\section*{Sheath thickness for an arbitrary slow voltage waveform}

\textbf{Result.} A planar target in a plasma of ion density $n_0$ is held at the potential $-V(t)$ relative to the plasma, with $V(t)>0$. From a time $t_1$ on, the thickness $s(t)$ of the ion sheath obeys
\begin{equation}
s^3(t)=s^3(t_1)+\frac{4\varepsilon_0}{3en_0}\sqrt{\frac{2e}{M}}\int_{t_1}^{t}V^{3/2}(t')\,dt' ,
\label{main}
\end{equation}
and the number of ions per unit target area that the sheath edge has uncovered is
\begin{equation}
D(t)=n_0\,[s(t)-s(t_1)] .
\label{dose}
\end{equation}

\textbf{Conventions.} SI units are used. The elementary charge $e$ is positive, the ions are singly charged with mass $M$, and a dose is a number per unit area.

\textbf{Premises.}
\begin{enumerate}
\item The plasma outside the sheath is uniform and its ions are at rest. No Bohm drift carries ions to the edge.
\item The sheath holds no electrons and the ions cross it without collisions. Potential and field vanish at the edge.
\item The sheath is quasi-static: at each instant its profile is that of a steady ion flow with the present values of $V$ and $s$.
\end{enumerate}

The proof is split into problems. Problems 1 and 2 prove the two formulas, Problems 3 to 6 prepare them for a drooping plateau, and Problem 7 applies them.

\subsection*{Problem 1. Current through the sheath}
Show that the ion current density towards the target is
\begin{equation}
j=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{s^2},
\label{child}
\end{equation}
and that the potential at distance $x$ from the edge is $-\psi(x)$ with $\psi=V(x/s)^{4/3}$.

\textbf{Solution.} An ion that starts from rest at the edge has the speed $u=\sqrt{2e\psi/M}$ at depth $x$. In steady flow $j$ does not depend on $x$, so the ion density is $n=j/(eu)$. Poisson's equation becomes
\begin{equation}
\psi''=\frac{en}{\varepsilon_0}=\kappa\,\psi^{-1/2},\qquad \kappa=\frac{j}{\varepsilon_0}\sqrt{\frac{M}{2e}} .
\label{poisson}
\end{equation}
Multiply by $\psi'$ and integrate from the edge, where $\psi=\psi'=0$:
\begin{equation}
\tfrac12\psi'^2=2\kappa\,\psi^{1/2},\qquad \psi'=2\kappa^{1/2}\psi^{1/4}.
\end{equation}
The positive root applies because $\psi$ grows towards the target. Separating the variables, with $\psi>0$ for $x>0$, gives
\begin{equation}
\tfrac43\,\psi^{3/4}=2\kappa^{1/2}x .
\end{equation}
At the target $x=s$ and $\psi=V$, hence $\kappa=\frac49\,\frac{V^{3/2}}{s^2}$. Inserting the definition of $\kappa$ yields (\ref{child}). Dividing the relation at $x$ by the relation at $s$ yields $(\psi/V)^{3/4}=x/s$, which is the stated profile.

\subsection*{Problem 2. Motion of the edge}
Derive (\ref{main}) and (\ref{dose}). Show that two waveforms with the same $\int V^{3/2}dt$ and the same starting thickness uncover the same dose.

\textbf{Solution.} While the edge advances by $ds$ it uncovers $n_0\,ds$ ions per unit area. Ions at rest enter the sheath in no other way, so summing these contributions from $t_1$ to $t$ gives (\ref{dose}). The entering ions carry the current of the quasi-static flow:
\begin{equation}
en_0\frac{ds}{dt}=j=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}(t)}{s^2}.
\label{edge}
\end{equation}
Multiplication by $s^2/(en_0)$ separates thickness from time. Integration from $t_1$ to $t$ gives
\begin{equation}
\frac{s^3(t)-s^3(t_1)}{3}=\frac{4\varepsilon_0}{9en_0}\sqrt{\frac{2e}{M}}\int_{t_1}^{t}V^{3/2}\,dt' ,
\end{equation}
and a factor 3 turns this into (\ref{main}).

The waveform enters (\ref{main}) through the integral alone. Equal integrals therefore give equal final thicknesses and, by (\ref{dose}), equal doses. The order in which high and low voltages occur does not matter. Equation (\ref{edge}) also shows that $ds/dt>0$ while $V>0$: the sheath keeps growing when the voltage falls.

\subsection*{Problem 3. The droop factor}
A plateau starts at $t_1$ with voltage $V_0$ and thickness $s_1$, lasts for a time $T$, and ends at $(1-\delta)V_0$, where $0<\delta<1$. Put
\begin{equation}
a=\sqrt{\frac{2\varepsilon_0V_0}{en_0}},\qquad u_0=\sqrt{\frac{2eV_0}{M}},\qquad y=\frac{t-t_1}{T}.
\end{equation}
Show that the final thickness $s_2$ satisfies
\begin{equation}
s_2^3=s_1^3+B\,\Phi,\qquad B=\tfrac23a^2u_0T,\qquad \Phi=\int_0^1\left(\frac{V}{V_0}\right)^{3/2}dy ,
\label{scaled}
\end{equation}
and find $\Phi$ for a linear droop $V=V_0(1-\delta y)$ and for an exponential droop $V=V_0(1-\delta)^y$. Which of the two uncovers more ions?

\textbf{Solution.} Write $V^{3/2}=V_0^{3/2}(V/V_0)^{3/2}$ and $dt=T\,dy$ in (\ref{main}). The prefactor is
\begin{equation}
\frac{4\varepsilon_0}{3en_0}\sqrt{\frac{2e}{M}}\,V_0^{3/2}T
=\frac23\cdot\frac{2\varepsilon_0V_0}{en_0}\cdot\sqrt{\frac{2eV_0}{M}}\;T=B .
\end{equation}
The two integrals are elementary:
\begin{equation}
\Phi_{\rm lin}=\frac{2}{5\delta}\left[1-(1-\delta)^{5/2}\right],\qquad
\Phi_{\rm exp}=\frac{2}{3\lambda}\left[1-(1-\delta)^{3/2}\right],
\label{phi}
\end{equation}
with $\lambda=-\ln(1-\delta)$.

The function $(1-\delta)^y$ is strictly convex in $y$ and agrees with $1-\delta y$ at $y=0$ and $y=1$. It therefore lies below that straight line in between, so $\Phi_{\rm exp}<\Phi_{\rm lin}$ and the linear droop uncovers more ions.

For small $\delta$ the binomial series gives
\begin{equation}
\Phi_{\rm lin}=1-\tfrac34\delta+\tfrac18\delta^2+O(\delta^3).
\end{equation}
For the exponential droop, $\Phi_{\rm exp}=1-\frac34\lambda+\frac38\lambda^2+O(\lambda^3)$ with $\lambda=\delta+\frac12\delta^2+O(\delta^3)$. The quadratic terms cancel:
\begin{equation}
\Phi_{\rm exp}=1-\tfrac34\delta+O(\delta^3).
\end{equation}
The values of $\Phi$ for the linear and the exponential droop thus agree to first order in $\delta$ and differ at second order.

\subsection*{Problem 4. Dose lost to droop}
Let $s_*$ be the final thickness for a flat plateau, $\Phi=1$, and let $r=s_1/s_*$. With $V_0$, $T$, $n_0$ and $s_1$ fixed, show that a linear or exponential droop changes the uncovered dose by the fraction
\begin{equation}
\frac{\Delta D}{D}=-\frac{\delta}{4}\,(1+r+r^2)+O(\delta^2).
\label{loss}
\end{equation}

\textbf{Solution.} The flat plateau fixes $B=s_*^3-s_1^3$, so
\begin{equation}
D(\Phi)=n_0\left\{\left[s_1^3+(s_*^3-s_1^3)\Phi\right]^{1/3}-s_1\right\}.
\end{equation}
Its logarithmic derivative at $\Phi=1$ is
\begin{equation}
\frac{d\ln D}{d\Phi}=\frac13\,\frac{s_*^3-s_1^3}{s_*^2(s_*-s_1)}=\frac{1+r+r^2}{3}.
\end{equation}
Multiplication by $\Phi-1=-\frac34\delta+O(\delta^2)$ gives (\ref{loss}). For $0\le r<1$ the first-order loss runs from $\delta/4$, for a sheath that starts with zero thickness, up towards $3\delta/4$, for a sheath that grows little during the plateau.

To recover the flat-plateau dose at the same total droop $\delta$ and the same droop shape, the plateau must last $T/\Phi$, because $B\Phi$ is proportional to $T\Phi$.

\subsection*{Problem 5. Transit time and stored ions}
For the profile of Problem 1 find the transit time $t_{\rm tr}$ of an ion and the number $N$ of ions in the sheath per unit area. Use them to measure what the quasi-static premise drops.

\textbf{Solution.} With $u_V=\sqrt{2eV/M}$ the local speed is $u_V(x/s)^{2/3}$. Hence
\begin{equation}
t_{\rm tr}=\int_0^s\frac{dx}{u_V(x/s)^{2/3}}=3\,\frac{s}{u_V},\qquad
N=\frac{j\,t_{\rm tr}}{e}=\frac{4\varepsilon_0V}{3es}.
\label{store}
\end{equation}
The fraction by which the edge would advance in one transit time at its present speed follows from (\ref{edge}):
\begin{equation}
\eta=\frac{t_{\rm tr}}{s}\frac{ds}{dt}=\frac{4\varepsilon_0V}{3en_0s^2}=\frac{N}{n_0s}.
\label{eta}
\end{equation}
The profile can follow the edge if $\eta\ll1$, and it can follow the voltage if $V$ changes by a small fraction during $t_{\rm tr}$. These two conditions state what ``slow'' means.

Conservation of ions links the dose $D_{\rm t}$ that reaches the target to the uncovered dose:
\begin{equation}
D_{\rm t}=D-[N(t)-N(t_1)] .
\label{balance}
\end{equation}
The quasi-static current is the same at edge and target, which amounts to dropping the bracket. Evaluating the bracket with (\ref{store}) estimates the dropped part. On a flat or falling plateau $V/s$ decreases, so $N$ decreases, and this estimate puts $D_{\rm t}$ above $D$.

\subsection*{Problem 6. Mean impact voltage}
In the quasi-static profile an ion strikes the target with energy $eV(t)$. For a linear droop, show that the mean of $V$ over the uncovered dose is
\begin{equation}
\bar V=V_0\left[1-\delta\,\frac{s_2-\int_0^1s\,dy}{s_2-s_1}\right],
\label{mean}
\end{equation}
and that it exceeds the time average $V_0(1-\delta/2)$.

\textbf{Solution.} The dose uncovered during $dy$ is $n_0(ds/dy)\,dy$, so
\begin{equation}
\bar V=\frac{V_0}{s_2-s_1}\int_0^1(1-\delta y)\frac{ds}{dy}\,dy .
\end{equation}
Integration by parts gives $\int_0^1y\,(ds/dy)\,dy=s_2-\int_0^1s\,dy$, which proves (\ref{mean}).

By (\ref{edge}) the edge speed is proportional to $V^{3/2}/s^2$. It decreases, since $V$ falls and $s$ grows. The function $s(y)$ is therefore strictly concave and lies above its chord, so $\int_0^1s\,dy>(s_1+s_2)/2$. The fraction in (\ref{mean}) is then below $1/2$, which proves the inequality. The early part of the plateau, where the voltage is high, contributes more than its share of the dose.

\subsection*{Problem 7. A drooping plateau in oxygen plasma}
A plateau starts at 20 kV, lasts 2 $\mu$s and droops linearly by 10\,\%. The model plasma is assumed to contain O$_2^+$ as its sole ion species, with $M=$ 32 amu. The ion density is assumed to be 5 × 10⁹ cm$^{-3}$, and the sheath thickness at the start of the plateau is assumed to be 40 mm. Find the final thickness, the uncovered dose, the loss due to droop and the mean impact voltage. Compare with an exponential droop of the same depth, and evaluate the measures of Problem 5.

\textbf{Solution.} \emph{Scales.} The definitions of Problem 3 give $a=$ 21.0 mm and $u_0=$ 347 km/s, hence $B=$ 205 cm$^3$. The starting term is $s_1^3=$ 64 cm$^3$.

\emph{Thickness and dose.} Equations (\ref{phi}), (\ref{scaled}) and (\ref{dose}) give:

\begin{center}
\begin{tabular}{lccc}
Plateau & $\Phi$ & Final thickness (mm) & $D$ (cm$^{-2}$)\\
\hline
flat & 1 & 64.53 & 1.227 × 10¹⁰\\
linear droop & 0.92627 & 63.30 & 1.165 × 10¹⁰\\
exponential droop & 0.92498 & 63.28 & 1.164 × 10¹⁰
\end{tabular}
\end{center}

The linear droop therefore ends with a sheath of 63.3 mm and an uncovered dose of 1.16 × 10¹⁰ O$_2^+$ ions per cm$^2$ during the plateau. Each ion brings two atoms, which makes 2.33 × 10¹⁰ oxygen atoms per cm$^2$.

\emph{Loss due to droop.} The dose lies 5.02\,\% below that of the flat plateau. The first-order formula (\ref{loss}), with $r=$ 0.620, gives 5.01\,\%. A plateau with the same total linear droop recovers the flat-plateau dose if it lasts $T/\Phi_{\rm lin}=$ 2.16 $\mu$s.

The plot below shows the loss of uncovered dose relative to the flat plateau against the total droop $\delta$, for O$_2^+$ ions with $V_0=$ 20 kV, $T=$ 2 $\mu$s, $n_0=$ 5 × 10⁹ cm$^{-3}$ and $s_1=$ 40 mm held fixed. All three curves merge at small $\delta$. At larger $\delta$ the first-order formula stays close to the linear droop, while the exponential droop loses clearly more.

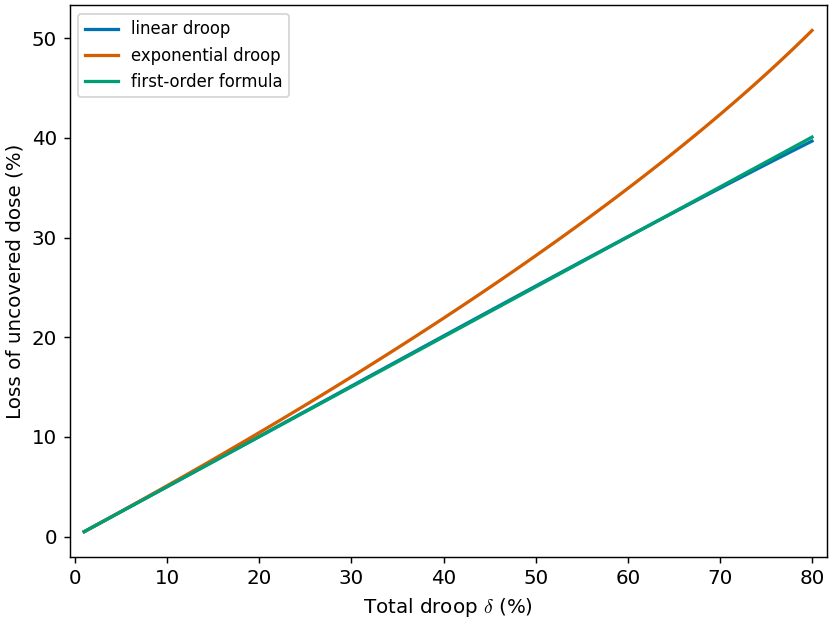

\emph{Impact voltage.} Equation (\ref{mean}) gives $\bar V=$ 19.17 kV, above the time average of 19.00 kV. The two atoms of an ion have equal mass and speed, so each carries half of the impact energy, on average 9.587 keV.

\emph{Quasi-static measures.} The ratio $\eta$ of (\ref{eta}) falls from 0.184 at the start to 0.0662 at the end. The transit time at the end is 0.576 $\mu$s, and in that time the droop amounts to 3.20\,\% of the final voltage. The stored ions decrease from 3.68 × 10⁹ to 2.10 × 10⁹ cm$^{-2}$. By (\ref{balance}) this release would raise the dose at the target to 1.32 × 10¹⁰ cm$^{-2}$, which is 13.6\,\% above the uncovered dose. The uncovered dose and the dose at the target must therefore be kept apart when a dose is specified more tightly than this difference.

These values belong to the model plasma with its assumed composition, density and starting thickness, and to ions without drift.